# When does tunnelling beat the thermal tail?

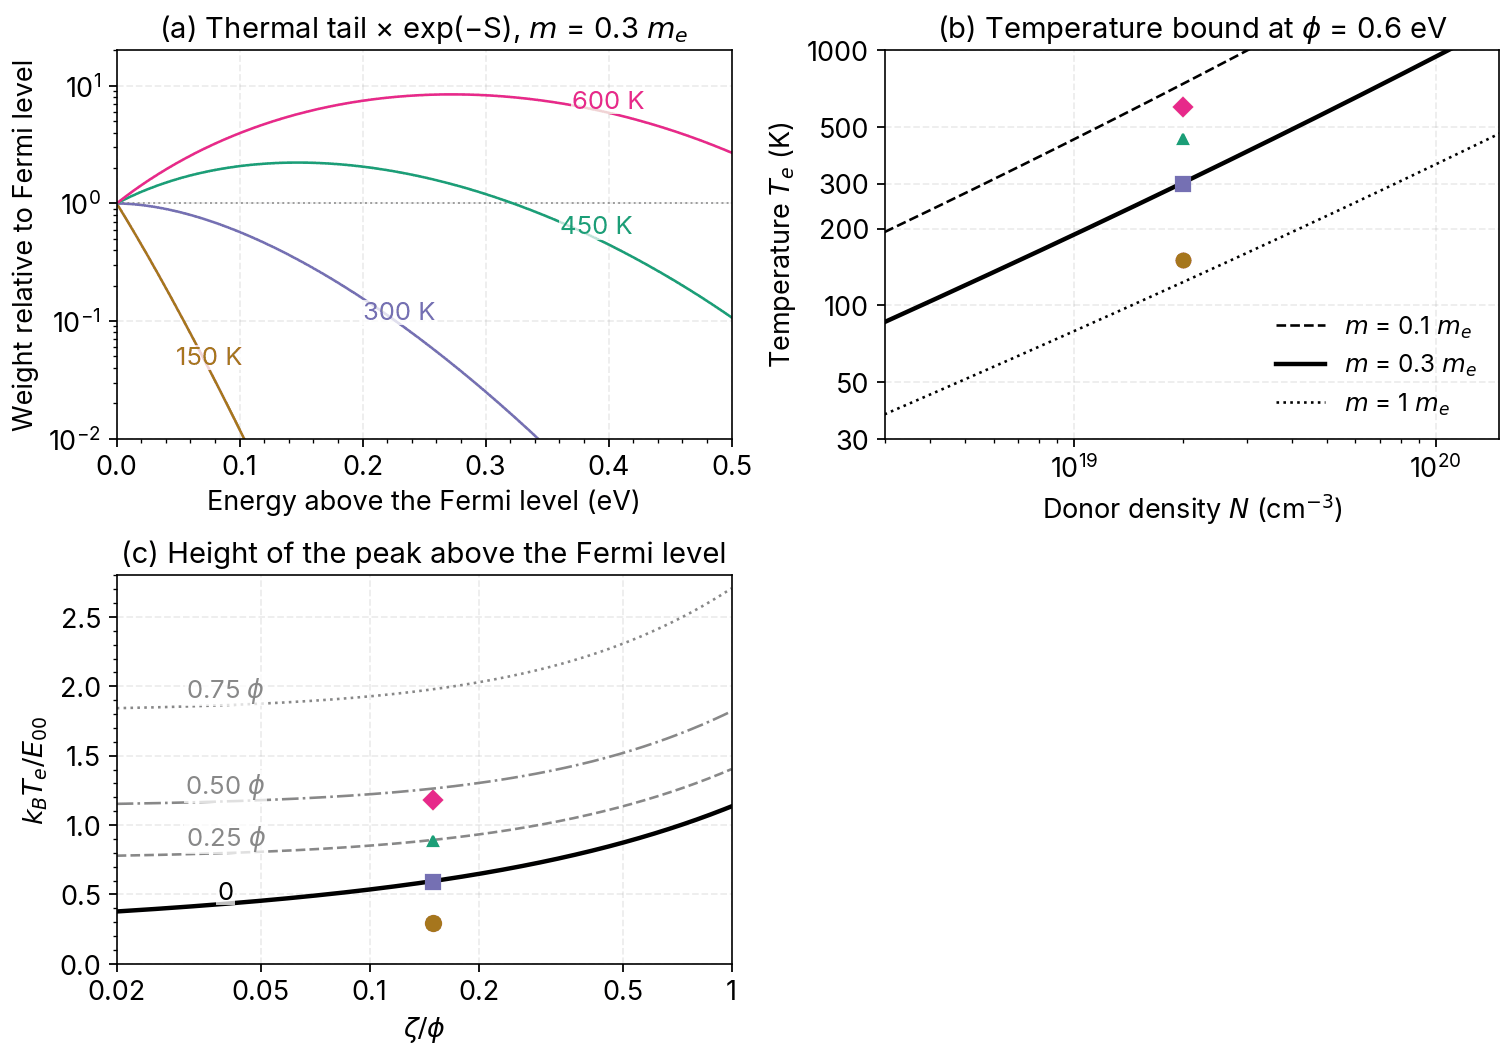

Electrons tunnel from a doped semiconductor into a metal through a barrier that rises $\phi$ above the Fermi level. In this idealised model, the weight in panel (a) multiplies two factors. The thermal tail, $e^{-E/k_BT_e}$, falls with the energy $E$ above the Fermi level; it matches the real electron supply only where $E$ is well above $k_BT_e$. The tunnelling probability rises with $E$, because the barrier still to be crossed is both lower and thinner.

**1. Which curve in (a) starts out level, and what is balanced there?**

The blue one. For a small step up in energy, the drop in the tail cancels the gain in tunnelling. At higher temperatures the tail drops more slowly, so the teal and magenta curves climb first.

**2. How strongly does tunnelling grow near the Fermi level?**

Use the level start. At that temperature $k_BT_e\approx0.026$ eV, so a step of 0.01 eV multiplies the tail by $e^{-0.01/0.026}\approx0.68$. The weight stays level, so tunnelling must grow by $1/0.68\approx1.5$.

**3. In (b), follow the thick line from $10^{19}$ to $10^{20}$ cm⁻³. Does the temperature grow as $\sqrt N$?**

It grows faster: about fivefold, where $\sqrt{10}\approx3.2$. The energy scale $E_{00}$ does follow $\sqrt N$. But doping also raises $\zeta$, the height of the Fermi level above the semiconductor's band edge. That moves the contact to the right in (c), where the thick curve climbs by the missing factor, $5/3.2\approx1.6$.

**4. A new contact has $E_{00}=0.060$ eV, $\phi=0.40$ eV and $\zeta=0.20$ eV. At 800 K, where does its weight peak?**

Panel (c) needs only two ratios. Here $\zeta/\phi=0.5$, and $k_BT_e=0.069$ eV gives $k_BT_e/E_{00}\approx1.15$. Find that point: it lies almost on one of the labelled curves, $0.25\,\phi$. The peak is therefore about 0.10 eV above the Fermi level. Any contact in this model with the same two ratios peaks at the same fraction of its barrier.